# Plume shape and deposited mass from a film-thickness profile

A pulsed laser ablates an oxide target, and the plume coats a flat substrate parallel to it. Two numbers describe the deposit: the ratio $k$ of the plume's axial to its radial front velocity, and the mass $M$ emitted over the whole run. Both are to be inferred from thickness readings along one radius.

## Data

The film is a model gate oxide with an assumed density $\rho$ = 9.0 g/cm³ and an assumed standard error $\sigma_\rho$ = 0.2 g/cm³. The target distance is $z$ = 50 mm with standard error $\sigma_z$ = 0.5 mm. The readings below were made for this exercise and are rounded to whole nanometres. Here $r$ is the distance from the point where the plume axis meets the substrate.

| $r$ (mm) | $h$ (nm) |
|---|---|
| 0 | 181 |
| 10 | 133 |
| 15 | 96 |
| 20 | 67 |
| 25 | 48 |
| 30 | 34 |

Each thickness has an independent standard error $\sigma$ = 1 nm, rounding included. The radii are taken as exact. The first five readings are fitted; the sixth is kept back as a test.

## The thickness law

The premises are:

- The material leaves a point on the target and flies at constant velocity to the substrate (inertial expansion).
- All pulses give the same plume, symmetric about the target normal, so their deposits add.
- The mass density in velocity space depends on the velocity only through $p$, where
$$p^2=\frac{v_r^2}{u_r^2}+\frac{v_z^2}{u_z^2},\qquad v_z>0,\qquad k=\frac{u_z}{u_r}.$$
- All material that reaches the substrate plane sticks, and the film has uniform density.

Write the mass per velocity volume as $MC\varphi(p^2)$, with $\varphi=0$ for $p>1$, so that $u_z$ and $u_r$ are the front velocities. Scaling the velocity components by $u_r$ and $u_z$ turns the half-ellipsoid into a half-sphere, and normalisation gives
$$2\pi C u_r^2u_z J=1,\qquad J=\int_0^1p^2\varphi(p^2)\,dp .$$

Material with axial velocity $v_z$ lands at radius $r=zv_r/v_z$. At fixed $v_z$, an area $dA$ of the substrate therefore collects a transverse velocity area $(v_z/z)^2dA$. The deposited mass per area is
$$\rho h(r)=MC\int_0^\infty \varphi\!\left[\frac{v_z^2}{u_z^2}\left(1+\frac{k^2r^2}{z^2}\right)\right]\frac{v_z^2}{z^2}\,dv_z .$$

Substituting $p=(v_z/u_z)\sqrt{1+k^2r^2/z^2}$ gives
$$\rho h(r)=\frac{MCu_z^3J}{z^2}\left(1+\frac{k^2r^2}{z^2}\right)^{-3/2}.$$

The normalisation removes $C$ and $J$:
$$h(r)=\frac{Mk^2}{2\pi\rho z^2}\left(1+\frac{k^2r^2}{z^2}\right)^{-3/2},\qquad \frac rz=\tan\theta .$$

The form of $\varphi$ has dropped out. Integration over the plane returns the emitted mass, $\rho\int_0^\infty 2\pi r\,h\,dr=M$.

## Turning the profile into a straight line

The centre thickness contains $M$ and $k$ only as the product $Mk^2$, so readings at other radii are needed to separate them. Raise the law to the power $-2/3$ and define, with reference values $h_r$ = 100 nm and $\ell$ = 10 mm,
$$y=\left(\frac{h}{h_r}\right)^{-2/3},\qquad u=\left(\frac r\ell\right)^2 .$$

The profile becomes $y=a+bu$, where $b/a=k^2\ell^2/z^2$ and $h(0)=h_ra^{-3/2}$. Hence
$$k=\frac z\ell\sqrt{\frac ba},\qquad M=\frac{2\pi\rho\,\ell^2h_r}{b\sqrt a}.$$

The distance $z$ has cancelled from $M$.

A thickness error $\sigma$ becomes, to first order, an error $s_i$ in $y_i$:
$$s_i=\left|\frac{dy}{dh}\right|_i\sigma=\frac{2y_i}{3h_i}\,\sigma .$$

| $u_i$ | $y_i$ | $s_i$ |
|---|---|---|
| 0 | 0.6733 | 0.0025 |
| 1.00 | 0.8269 | 0.0041 |
| 2.25 | 1.028 | 0.0071 |
| 4.00 | 1.306 | 0.013 |
| 6.25 | 1.631 | 0.023 |

The errors $s_i$ grow with radius, so the fit needs the weights $w_i=1/s_i^2$.

## Weighted fit

Minimise $\chi^2=\sum_iw_i(y_i-a-bu_i)^2$. With $S=\sum w_i$, $S_u=\sum w_iu_i$, $S_{uu}=\sum w_iu_i^2$, $S_y=\sum w_iy_i$, $S_{uy}=\sum w_iu_iy_i$ and $\Delta=SS_{uu}-S_u^2$, the two conditions $\partial\chi^2/\partial a=\partial\chi^2/\partial b=0$ give
$$a=\frac{S_{uu}S_y-S_uS_{uy}}{\Delta},\qquad b=\frac{SS_{uy}-S_uS_y}{\Delta}.$$

The readings yield $a$ = 0.6730 and $b$ = 0.1561. The inferred parameters are

- $k$ = 2.41,
- $M$ = 4.41 mg.

The fit leaves $\chi^2$ = 1.56. This is below 3, the expected value for five independent readings and two fitted parameters when the straight-line model and the stated errors hold.

## How the errors carry through

**From readings to line.** The coefficient of $y_i$ in $a$ is $w_i(S_{uu}-S_uu_i)/\Delta$, and in $b$ it is $w_i(Su_i-S_u)/\Delta$. Since $y_i$ has variance $1/w_i$, summing the squares and the cross products gives
$$V_a=\frac{S_{uu}}\Delta,\qquad V_b=\frac S\Delta,\qquad C_{ab}=-\frac{S_u}\Delta .$$

The weights also depend on the readings, but a change of weight multiplies a residual that vanishes for error-free data. It therefore contributes nothing at first order.

**From line to parameters.** Taking logarithmic differentials,
$$\frac{\delta k}{k}=\frac{\delta z}{z}+\frac12\left(\frac{\delta b}{b}-\frac{\delta a}{a}\right),\qquad
\frac{\delta M}{M}=\frac{\delta\rho}{\rho}-\frac{\delta b}{b}-\frac12\frac{\delta a}{a}.$$

For independent errors in readings, distance and density,
$$\left(\frac{\sigma_k}{k}\right)^2=\frac{\sigma_z^2}{z^2}+\frac14\left(\frac{V_a}{a^2}+\frac{V_b}{b^2}-\frac{2C_{ab}}{ab}\right),$$
$$\left(\frac{\sigma_M}{M}\right)^2=\frac{\sigma_\rho^2}{\rho^2}+\frac{V_a}{4a^2}+\frac{V_b}{b^2}+\frac{C_{ab}}{ab}.$$

The covariance is negative. It raises the error of $k$ and lowers that of $M$.

| Relative standard error | $k$ (%) | $M$ (%) |
|---|---|---|
| from thickness readings | 0.74 | 1.2 |
| from distance | 1.0 | 0 |
| from density | 0 | 2.2 |
| combined | 1.2 | 2.5 |

The results are therefore $k$ = 2.41 ± 0.03 and $M$ = 4.41 ± 0.11 mg. The distance contributes more than the readings to the error of $k$, and the density contributes more than the readings to the error of $M$.

**A common gauge error.** If all thicknesses are multiplied by a factor $g$, both $a$ and $b$ are multiplied by $g^{-2/3}$. Then $k$ stays the same and $M$ is multiplied by $g$. A pure scale error of the thickness gauge thus passes in full into the inferred mass and leaves the inferred $k$ untouched.

## Test on the reading kept back

At $r$ = 30 mm the line gives $y_6=a+bu_6$ and $h_6=h_ry_6^{-3/2}$. The standard error of this prediction is
$$\sigma_6=\frac{3h_6}{2y_6}\sqrt{V_a+u_6^2V_b+2u_6C_{ab}} .$$

Neither $z$ nor $\rho$ enters. The prediction is 33.4 ± 0.4 nm, against a reading of 34 ± 1 nm. The difference is smaller than its combined standard error $\sqrt{\sigma_6^2+\sigma^2}$ = 1.1 nm, so the sixth reading agrees with the fitted profile.

Radius $r$ is varied in the plot of the fitted thickness profile $h(r)=h_r(a+bu)^{-3/2}$, with $a$ = 0.6730 and $b$ = 0.1561 held fixed. The curve falls steadily from the centre and passes close to the five fitted readings. Continued outward, it also passes close to the reading kept back.

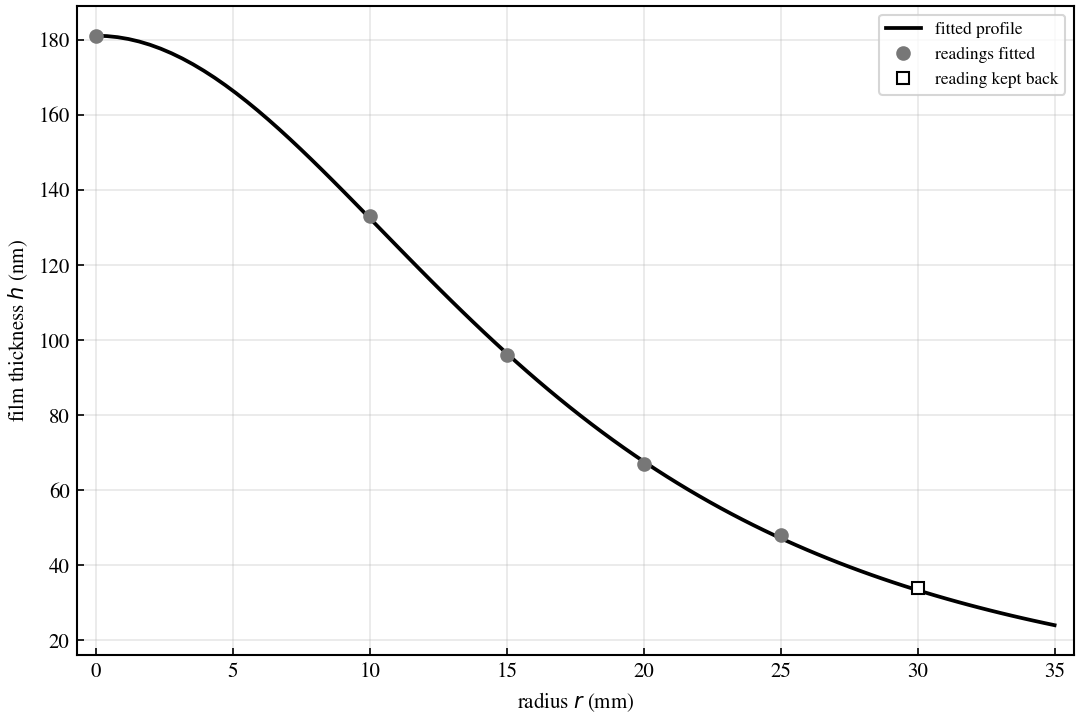

